Dear colleague,

For your argon step on bilayer graphene, the energy limit that protects the lower layer comes from the largest energy one collision can pass on. An ion of mass m and kinetic energy E, striking an atom of mass M at rest, gives it at most

T_max = K(m,M) E, with K(a,b) = 4ab/(a+b)².

Let E_d be the smallest kinetic energy, over all directions, that displaces a carbon atom of the pristine lower layer. A direct hit then cannot displace it if

E < E_dir = E_d (m+M)²/(4mM).

If the modified top layer contains atoms of another mass, they can pass energy downwards, and the limit may be lower. I derive the direct limit twice, list what each route assumes, and then include this relay.

FIRST ROUTE: BALANCES BEFORE AND AFTER

The ion arrives with speed v, so E = ½mv². Afterwards the carbon atom moves with speed u at angle φ to the ion's original direction. The ion has velocity components w₁ along that direction and w₂ across it, in the plane of the motion. Let Q ≥ 0 be any energy that goes into electronic excitation.

Momentum balance gives

w₁ = v − (M/m) u cos φ,
w₂ = −(M/m) u sin φ.

The energy balance is

½mv² = ½m(w₁² + w₂²) + ½Mu² + Q.

Squaring and adding the two components gives

½m(w₁² + w₂²) = ½mv² − Mvu cos φ + M²u²/(2m).

Put this into the energy balance and cancel ½mv²:

M(m+M)u²/(2m) = Mvu cos φ − Q ≤ Mvu cos φ.

For a struck atom u > 0, so division by Mu leaves

u ≤ 2mv cos φ/(m+M).

The energy received, T = ½Mu², therefore obeys

T ≤ [4mM/(m+M)²] E cos² φ ≤ K(m,M) E.

Both equalities hold for Q = 0 and φ = 0, an elastic head-on collision. The bound is thus the true maximum, and excitation cannot raise it. Requiring K(m,M) E < E_d gives E < E_dir.

SECOND ROUTE: FORCE AND TIME

Now follow the collision itself, without using an energy balance. Let the force between ion and atom be repulsive, directed along the line joining them, and dependent on their separation r alone. The forces on the two partners are equal and opposite. The position of the atom relative to the ion then obeys Newton's law with the reduced mass

μ = mM/(m+M),

and the force in that law is the force on the atom.

Set t = 0 at closest approach, and let n be the direction from ion to atom at that instant. Let y be the relative coordinate along n and z the one across it, in the plane of the motion. At t = 0 we have z = 0 and dy/dt = 0, because r is at its minimum.

Reverse time and change the sign of z. The equation of motion keeps its form, and the data at t = 0 are unchanged. Since these data fix the motion,

y(−t) = y(t), z(−t) = −z(t).

So dy/dt is odd in time and dz/dt is even. Let φ be the angle between n and the ion's initial velocity. Long before the collision the relative velocity has components

dy/dt = −v cos φ, dz/dt = −v sin φ.

Long after it, the symmetry gives

dy/dt = +v cos φ, dz/dt = −v sin φ.

The change is 2v cos φ along n. Multiplied by μ, it is the total impulse on the atom:

Mu = 2μv cos φ.

Hence

T = (Mu)²/(2M) = 2μ²v² cos² φ/M = K(m,M) E cos² φ.

The largest value again belongs to φ = 0, and again E < E_dir follows.

A solvable force shows the impulse building up. Take a potential C/r² with C > 0, impact parameter b and closest distance d. The relative motion is r² = d² + v²t², and the force is μv²(d² − b²)/r³. With β = b/d and tan s = vt/d, the line joining the partners has turned by βs away from n. The impulse along n is

μv(1 − β²) ∫ cos s cos(βs) ds = 2μv cos(πβ/2),

with s running from −π/2 to π/2. Here φ = πβ/2, so this is the general result.

WHAT EACH ROUTE ASSUMES

Both routes use non-relativistic mechanics, a struck atom initially at rest, and a pair that exchanges no momentum with its neighbours during the collision. The crystal's bonds enter through E_d.

The first route needs momentum balance and Q ≥ 0. It says nothing about the shape or direction of the force, and it covers inelastic collisions. It excludes collisions that release stored energy into motion, such as the ion's neutralisation energy or chemical energy.

The second route needs a central repulsion that depends on separation alone. Its potential is taken to grow without bound at small r, which ensures that a closest approach exists, and the force to fade fast enough at large r for the velocities to settle. It does not assume that kinetic energy is conserved. The equal speeds before and after follow from the time symmetry. An excitation during the collision would break that symmetry, so this route covers elastic collisions.

THE RELAY THROUGH THE MODIFIED LAYER

Suppose the top layer is carbon carrying atoms of mass X. An ion can strike X, and X can then strike a carbon atom below. Two head-on collisions pass on

K(m,X) K(X,M) E.

Comparing this with the direct transfer K(m,M) E, and taking positive square roots, we find that the relay passes on more if

2X(m+M) − (m+X)(X+M) = (m−X)(X−M) > 0.

That is the case when X lies between m and M.

Longer chains do not exceed the larger of the two transfers. Let each collision obey the first route's premises, and let no energy be added between collisions. Since (a+b)² − 4ab = (a−b)² ≥ 0, K never exceeds 1. If the first atom struck in a chain is carbon, it receives at most K(m,M) E, and later atoms receive no more. If the first is X, the chain must at some point pass from X to carbon before it ends on carbon. It then carries at most K(m,X) K(X,M) E. The limit that protects the lower layer is therefore

E_safe = E_d / K*, where K* is the larger of K(m,M) and K(m,X) K(X,M).

NUMBERS FOR A MODEL BILAYER

Take argon ions of mass 39.95 amu, carbon of mass 12.01 amu, and a top layer modified with oxygen of mass 16.00 amu. I assume E_d = 20 eV, so the energies below belong to this model.

Direct hit: K(m,M) = 0.711, E_dir = 28.1 eV.
Relay through oxygen: K(m,X) K(X,M) = 0.800, limit 25.0 eV.

Oxygen lies between carbon and argon in mass, so the relay sets E_safe. An ion of 27 eV shows the difference. Its direct hit gives carbon at most 19.2 eV, below E_d. Through oxygen the bound is 21.6 eV, above E_d, so the collision picture no longer rules out damage below.

The relay limit dips below the direct limit only when the added atom's mass X lies between those of carbon and argon, and it meets the direct limit at both ends of that interval. Both limits are plotted against X for argon ions of mass 39.95 amu, carbon of mass 12.01 amu and the assumed E_d = 20 eV. At each X the lower curve is E_safe.

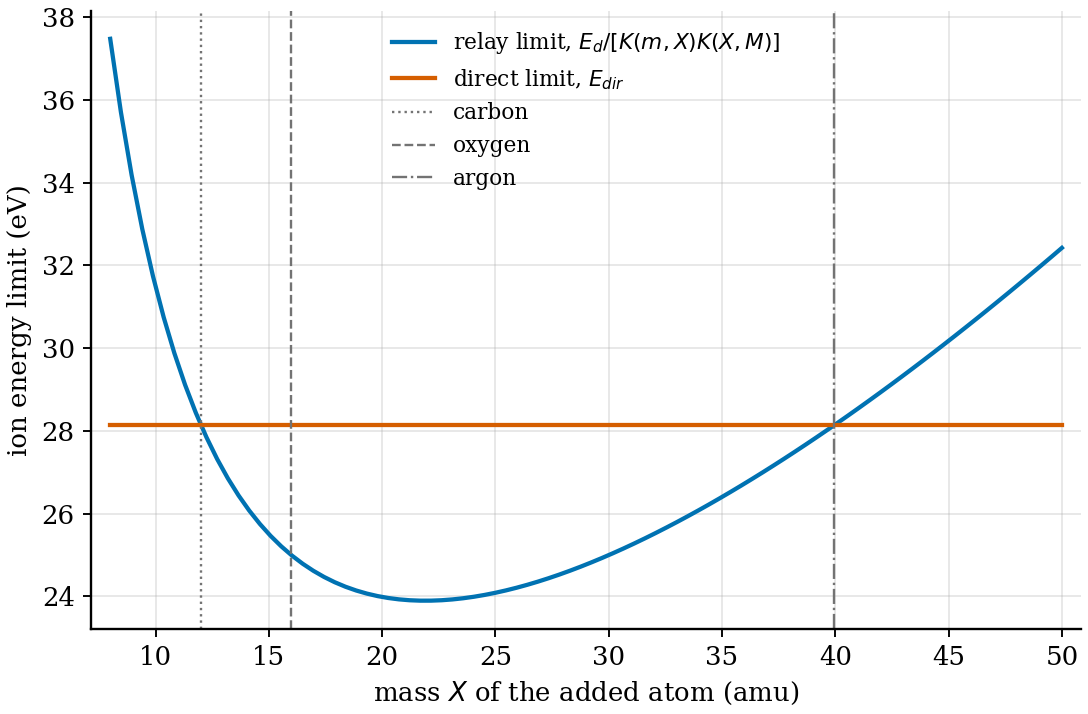

The modified layer must still come off. Let a modified carbon atom need at least E_m to leave, with an assumed E_m = 10 eV. The same chain argument bounds what it can receive by K* E. Collisional removal therefore requires E ≥ E_m/K*, and the energy window is

E_m/K* ≤ E < E_d/K*,

or 12.5 eV to 25.0 eV in the model. The lower edge is a necessary condition and does not guarantee removal. The window exists if E_m < E_d, and the ratio of its edges is E_d/E_m, whatever the masses. In this model the window is open because E_m is assumed to be below E_d; a different ion mass shifts both edges by the same factor.

The condition applies to each ion separately. For your beam, the highest ion energy at impact must therefore lie below E_safe; a mean energy below it is not enough.